Student: Silver plates from a still silver nitrate bath at current density i_f for a time t_f. Then the current is reversed at half strength. I say the reverse pulse needs 2t_f to bring the surface concentration back to its bulk value, because that is when all the charge has come back.

Lecturer: Equal charges restore the amount of silver on the electrode. The concentration at the surface follows a different rule. For a reverse current of magnitude r·i_f, it first returns to the bulk value after

t_r = t_f / ((1 + r)² − 1).

With r = 1/2 that is 4t_f/5, and with r = 1 it is t_f/3.

Student: Then I want the premises before the algebra.

Lecturer: The electrode is flat and fixed at x = 0, and the solution fills x > 0. There is no convection, the temperature is uniform, and the salt starts at the uniform concentration c_b. The salt is fully dissociated and dilute, with constant ion diffusivities D₊ for silver and D₋ for nitrate. The solution is electrically neutral, so both ions have the same concentration c(x,t). All current passes through Ag⁺ + e⁻ ⇌ Ag, in both directions. I count i as positive for deposition and ion fluxes as positive towards +x.

Student: You have no supporting salt. The electric field moves silver ions too, so plain diffusion is the wrong equation.

Lecturer: Let us include the field. Write ψ = Fφ/(RT), where φ is the potential, F the Faraday constant, R the gas constant and T the temperature. The Nernst–Planck fluxes are

N₊ = −D₊(∂c/∂x + c ∂ψ/∂x)
N₋ = −D₋(∂c/∂x − c ∂ψ/∂x).

Conservation of each ion gives

(1/D₊) ∂c/∂t = ∂²c/∂x² + ∂(c ∂ψ/∂x)/∂x
(1/D₋) ∂c/∂t = ∂²c/∂x² − ∂(c ∂ψ/∂x)/∂x.

Add the two lines and the field drops out:

∂c/∂t = D ∂²c/∂x², with D = 2D₊D₋/(D₊ + D₋).

Student: And at the electrode?

Lecturer: Nitrate does not react, so N₋ = 0 at x = 0, which means c ∂ψ/∂x = ∂c/∂x there. The silver flux is then N₊ = −2D₊ ∂c/∂x. Deposition requires N₊ = −i/F, hence

∂c/∂x = i/(2FD₊) at x = 0.

Call this gradient g when i = i_f. During the reverse pulse it is −rg. With u = c − c_b, the problem is the diffusion equation for u, with u = 0 at the start, u → 0 far away, and a prescribed gradient at the surface.

FIRST DERIVATION: ADDING TWO CURRENTS

Student: Start with the forward pulse alone.

Lecturer: Let q = ∂u/∂x. Differentiating the diffusion equation shows that q obeys it too. Its surface value is the constant g, and it starts at zero. The solution is

q = g erfc(η), η = x/(2√(Dt)).

To check it, differentiate: both ∂q/∂t and D ∂²q/∂x² equal gη exp(−η²)/(t√π). At x = 0, erfc(0) = 1 gives q = g.

Since u vanishes far away, the surface value is minus the integral of q over the solution:

u(0,t) = −∫₀^∞ q dx = −2g√(Dt) ∫₀^∞ erfc(η) dη = −2g√(Dt/π).

The last step uses ∫₀^∞ erfc(η) dη = 1/√π.

Student: Now you reverse the current, but the solution is already depleted. You cannot start a fresh square-root law from a depleted profile.

Lecturer: I let the forward current continue for all time, and at t_f I add a second current −(1 + r)i_f. The sum after t_f is i_f − (1 + r)i_f = −r·i_f, which is the reverse current. The equation and its boundary condition are linear, so the two concentration changes add. The second change is zero up to t_f, so the sum at t_f is the depleted profile itself. That profile is carried forward by the first term.

With s = t − t_f, the time since reversal,

u(0, t_f + s) = −2g√(D/π) [√(t_f + s) − (1 + r)√s].

Student: Why 1 + r and not r?

Lecturer: The step at t_f runs from +i_f to −r·i_f, and its height is (1 + r)i_f.

Setting the bracket to zero gives √(t_f + s) = (1 + r)√s. Both sides are positive for s > 0, so squaring adds no false root:

t_f + s = (1 + r)² s, hence s = t_r = t_f / ((1 + r)² − 1).

There is one such time for each r > 0, because the denominator is positive. The gradient g and the diffusivity D multiply the whole bracket, so neither enters t_r.

SECOND DERIVATION: FOLLOWING EACH WAVELENGTH

Student: You relied on a current that never flows after t_f. Do it again with the real sequence of pulses.

Lecturer: Then we split the profile into cosine waves and follow each one through the two pulses in order. Define

a(k,t) = ∫₀^∞ u(x,t) cos(kx) dx,
u(x,t) = (2/π) ∫₀^∞ a(k,t) cos(kx) dk.

Multiply the diffusion equation by cos(kx) and integrate by parts twice. The terms at infinity vanish, and the surface leaves its gradient:

da/dt = −Dk² a − D (∂u/∂x at x = 0).

During deposition the gradient is g and a starts at zero, so at the end of the pulse

a(k,t_f) = −(g/k²)[1 − exp(−Dk²t_f)].

During the reverse pulse the gradient is −rg. The equation becomes da/ds = −Dk² a + rDg, and it starts from the value just found:

a = −(g/k²)[1 − exp(−Dk²t_f)] exp(−Dk²s) + (rg/k²)[1 − exp(−Dk²s)].

Student: So the first term is the old depletion fading, and the second is silver dissolving.

Lecturer: Yes. Collect the exponentials:

a = (g/k²){(1 + r)[1 − exp(−Dk²s)] − [1 − exp(−Dk²(t_f + s))]}.

The surface value needs the integral over k, so define

J(b) = ∫₀^∞ [1 − exp(−bk²)]/k² dk.

Here J(0) = 0 and dJ/db = ∫₀^∞ exp(−bk²) dk = ½√(π/b). Integrating from 0 to b gives J(b) = √(πb). Therefore

u(0, t_f + s) = (2g/π){(1 + r)√(πDs) − √(πD(t_f + s))}.

This vanishes when (1 + r)²s = t_f + s, so again t_r = t_f / ((1 + r)² − 1).

Student: The factor 1 + r appeared without any fictitious current.

Lecturer: One part of it, r, comes from dissolution. The other part, 1, comes from the fading of the old depletion, which continues during the reverse pulse.

NUMBERS FOR THE HALF-STRENGTH PULSE

Student: Put in a bath. And show me that the surface does not run out of silver ions.

Lecturer: Take c_b = 100 mol/m³, i_f = 10 mA/cm², t_f = 1 s and r = 0.5. For this model bath I assume D₊ = 1.5 × 10⁻⁵ cm²/s and D₋ = 2 × 10⁻⁵ cm²/s, which give D = 1.71 × 10⁻⁵ cm²/s.

At the end of deposition the surface concentration has fallen by 2g√(Dt_f/π) = 16.1 mol/m³, to 83.9 mol/m³. During deposition q > 0, so the surface is the lowest point of the profile. After reversal the surface value rises, because the derivative of √(t_f + s) − (1 + r)√s is negative. By the maximum principle for the diffusion equation, no point in the solution then falls below the surface value reached at t_f. The concentration stays positive throughout.

The reverse time is t_r = 0.800 s. This number needs t_f and r, but neither of the assumed diffusivities.

Student: What happens if I insist on my equal-charge time, t_f/r?

Lecturer: Put s = t_f/r into the surface formula:

u(0) = 2g√(Dt_f/π) · √((1 + r)/r) · (√(1 + r) − 1).

This is positive for every r > 0. In the model bath your reverse pulse lasts 2 s and leaves the surface 6.28 mol/m³ above the bulk value.

Student: But if I stop at t_r, the surface is back to bulk and some silver is still on the electrode. Is the solution restored or not?

Lecturer: The surface is restored, the solution behind it is not. The fraction of the deposition charge returned by the reverse pulse is

r·t_r/t_f = r/(r² + 2r) = 1/(2 + r).

For r = 1/2 that is 2/5, so 3/5 of the deposited silver remains. The wave equation at k = 0 says that the integral of u changes at the rate −D times the surface gradient. At t_r it is therefore

∫₀^∞ u dx = −Dg(t_f − r·t_r) = −Dg t_f (1 + r)/(2 + r).

This is negative while u(0) = 0, so a depleted region remains inside the solution. A second forward pulse started at t_r does not begin from a uniform bath, and the formula for t_r does not carry over to it.

At t_r the profile starts from the bulk value at the electrode and dips below it farther in. The curves give c against x in the model bath, with i_f = 10 mA/cm², t_f = 1 s and r = 0.5, at three times s after reversal. At your equal-charge time t_f/r the surface is above the bulk value, and there is still a depleted region deeper in the solution.

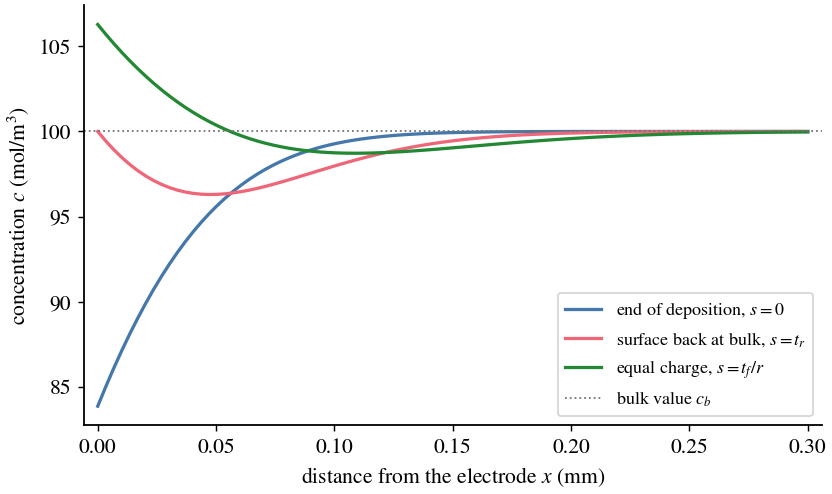

WHAT EACH ROUTE ASSUMES

Student: If both routes use the same diffusion equation, how independent are they?

Lecturer: They share the physical model: a semi-infinite, unstirred, neutral solution, uniform at the start, with constant diffusivities, a fixed electrode, constant current in each pulse, all of it carried by the silver reaction, and a concentration that stays positive. Their agreement checks the mathematics and leaves those premises untested.

The first route assumes in addition that responses to separate currents add, and that the response to a step depends on the time since that step. Linearity and constant coefficients supply both. It needs the error-function profile for one constant current.

The second route assumes that the profile can be written as an integral over cosine waves, that u and its gradient vanish far from the electrode, and that the concentration is continuous when the current switches. It needs neither the error-function profile nor a current that continues after it has been switched off.

Student: So my equal-charge rule answered a question about the amount of silver, and the question here was about the surface.

Lecturer: Yes. At half strength, equal charge takes 2t_f, and the surface concentration is back at its bulk value after 4t_f/5.